Dear Ines,

Six samples from two novolac batches are enough to find how fast free p-cresol is consumed relative to free 3,5-xylenol, and the formaldehyde feed need not be known. Below I set up the model, infer its parameters from readings made for this exercise, and follow the errors through to the composition drift.

THE MODEL

Let nₓ and nₚ be the amounts of free 3,5-xylenol and free p-cresol in the kettle, "free" meaning not yet reacted. I take four premises. Each phenol is consumed irreversibly and to first order in itself. Both rates contain the same factor φ(t) ≥ 0, which holds the formaldehyde concentration and anything else the two steps share. The rate constants kₓ and kₚ keep a constant ratio during the batch. No phenol is added or withdrawn after the start, apart from representative samples, whose removal is corrected for in the amounts. Then

dnₓ/dt = −kₓ φ(t) nₓ
dnₚ/dt = −kₚ φ(t) nₚ

Write x and y for the unreacted fractions of xylenol and p-cresol, each equal to 1 at the start, and Θ for the integral of φ from the start to the moment of sampling. Integration gives

ln x = −kₓΘ
ln y = −kₚΘ

Dividing the second line by the first removes Θ:

y = x^r, with r = kₚ/kₓ.

The feed history enters through Θ alone. It sets how far along the curve a batch has moved, but not the curve itself.

This also settles what the data can tell us. If both rate constants are doubled and φ is halved, x and y stay the same. Unreacted fractions therefore determine the ratio r and, for each sample, the dimensionless dose L = kₓΘ = −ln x. They don't determine kₓ and kₚ separately.

THE READINGS

In run A all the formaldehyde is charged at the start. In run B it is fed in portions with a pause between them. Both runs use the same stock mixture of the two phenols. Each fraction has an independent reading error with standard deviation σ = 0.005, rounding included. The last column is the dose L inferred from the xylenol reading, with its standard deviation σ/x.

Run   x         y         L
A     0.604     0.946     0.504 ± 0.008
A     0.297     0.890     1.214 ± 0.017
A     0.104     0.790     2.263 ± 0.048
B     0.447     0.929     0.805 ± 0.011
B     0.206     0.848     1.580 ± 0.024
B     0.077     0.781     2.564 ± 0.065

THE RATIO

Put M = −ln y. The model says M = rL, a straight line through the origin. Reading errors δx and δy change L by −δx/x and M by −δy/y, to first order. A sample therefore misses the line by

D = M − rL = −δy/y + r δx/x,

and, since the two errors are independent, the variance of D is

var D = σ² (1/y² + r²/x²) = σ²/w, with w = 1/(1/y² + r²/x²).

Now consider estimates of the form ΣaM/ΣaL, where the sums run over the samples and the coefficients a are ours to choose. Such an estimate misses r by ΣaD/ΣaL, so its variance is

σ² Σ(a²/w) / (ΣaL)².

The Cauchy–Schwarz inequality gives (ΣaL)² ≤ Σ(a²/w) · ΣwL². The variance is thus at least σ²/ΣwL², and it reaches this bound when a is proportional to wL. The best estimate of this form, and its standard deviation, are

r̂ = ΣwLM / ΣwL²
s = σ / √(ΣwL²)

The weights contain r, so a preliminary value is needed. Setting every a to 1 gives r₀ = ΣM/ΣL = 0.1000, and I put this into w. An error in r₀ changes the weights, but each weight multiplies a miss D that is itself of first order. The effect on r̂ is of second order, and the formula for s stands.

With all six samples the result is

r̂ = 0.1002, with s = 0.0018 from the reading errors.

In this model p-cresol is consumed with a rate constant about a tenth of that of 3,5-xylenol.

TWO CHECKS

First, the feed history should not matter. Using the same formulas on each run by itself gives

run A: 0.1019 ± 0.0027
run B: 0.0988 ± 0.0025

The runs differ by 0.0031. The standard deviation expected for this difference is the root of the summed squares, 0.0037. The difference is smaller than that, so the readings give no sign that the two feeds follow different curves.

This first check, that the feed history should not matter, can be seen by plotting M against L for both runs, together with the line M = r̂L for the common estimate r̂ = 0.1002. Each run has points on both sides of the line, and neither runs consistently above or below it.

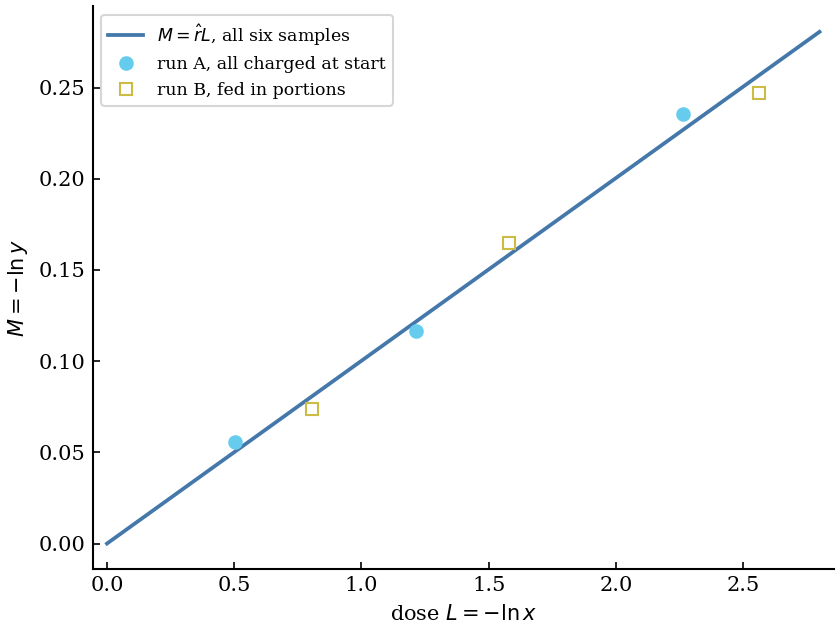

Second, the scatter should match the stated σ. Form

Q = Σw(M − r̂L)²/σ².

For Gaussian reading errors, and to first order in them, Q follows a chi-square distribution. Six samples less one fitted ratio leave 5 degrees of freedom, so its mean is 5 and its variance 10. The readings give Q = 6.73, which is within one standard deviation of the mean.

AN ERROR THAT ALL SAMPLES SHARE

More samples reduce s, but they can't remove an error in the starting amounts, because every fraction is divided by the same assay of the stock mixture. Suppose the recorded starting amounts are too large by the small relative errors εₓ and εₚ. Every x is then too small by the fraction εₓ and every y by εₚ. To first order all L rise by εₓ and all M by εₚ. Each D gains εₚ − rεₓ, and the estimate shifts by

Δr = (εₚ − rεₓ) ΣwL/ΣwL².

For these samples ΣwL/ΣwL² = 0.628. Let the two assay errors be independent, with an assumed relative standard deviation s₀ = 0.005. The resulting standard deviation of r̂ is

s₀ √(1 + r̂²) ΣwL/ΣwL² = 0.0032.

This is larger than the contribution s of the reading errors. The assay of p-cresol matters most: an error in the xylenol assay enters multiplied by r. Adding the two independent contributions in squares gives the final statement

r = 0.1002 ± 0.0037.

A better assay of p-cresol in the stock would therefore do more for this result than repeated sampling. Even with perfect readings, the assay contribution would remain.

WHEN TO TAKE A SINGLE SAMPLE

Suppose you could take one sample. With x = e^(−L) and y = e^(−rL), the reading errors give

var r̂ = σ² [e^(2rL) + r² e^(2L)] / L².

An early sample has a small L in the denominator, and a late one has too little xylenol left to read. The logarithm of this variance is strictly convex in L and grows without bound at both ends, so there is one minimum. Setting the derivative to zero gives

L [r e^(2rL) + r² e^(2L)] = e^(2rL) + r² e^(2L).

For r = r̂ the solution is L = 2.28, which means sampling when the unreacted xylenol fraction has fallen to 0.103. That one sample would give r with a standard deviation of 0.0035 from the reading errors.

The assay errors add the constant s₀²(1 + r²) to the numerator σ²[…]. Repeating the minimisation with this term moves the best point later, to L = 2.50 and an unreacted xylenol fraction of 0.0819.

WHAT THE RATIO SAYS ABOUT THE DRIFT

Take a new charge with equal starting amounts of the two phenols. At any moment the amounts being consumed stand in the ratio

xylenol : p-cresol = kₓx : kₚy = x : r x^r.

At the start the share of xylenol in the consumed material is 1/(1 + r), here 90.9 percent. Since r < 1, the quotient x^(1−r)/r falls steadily as x falls. The two phenols are consumed equally fast when it reaches 1, at

x* = r^(1/(1−r)).

Beyond that point p-cresol is consumed faster, although its rate constant is the smaller one, because so little xylenol remains.

To carry the error in r through, take the logarithm, ln x* = ln r/(1 − r), and differentiate:

d ln x*/dr = 1/[r(1 − r)] + ln r/(1 − r)².

The standard deviation of x* is x* times the magnitude of this derivative times the standard deviation of r. With the final statement above,

x* = 0.0775 ± 0.0023.

At this point a fraction y* = x*/r = 0.774 of the p-cresol is still unreacted. Of all the phenol consumed until then, the xylenol share is

(1 − x*) / [(1 − x*) + (1 − y*)],

or 80.3 percent. The material being added at that moment is half xylenol and half p-cresol, while the accumulated material still carries the xylenol-rich start. That gap is the composition drift, and a different formaldehyde feed changes when it develops, but not its size at a given x.

The crossing has a second meaning for your measurement. The two terms in var D are equal when r/x = 1/y, which is again x = ry. Up to the crossing the p-cresol reading contributes more to the variance of D; beyond it, the xylenol reading does.

THE ANSWER BEHIND THE READINGS

I made the readings by placing points on the curve y = x^r with r = 0.1, adding small deviations to both fractions and rounding. No assay error was added. The estimate misses this value by 1.9 × 10⁻⁴, which is less than the standard deviation s from the reading errors. The ratio belongs to the exercise and is not a measured property of the two phenols. With your own six pairs, the same sums will give the ratio for your kettle under the four premises above.

Yours,
Tomas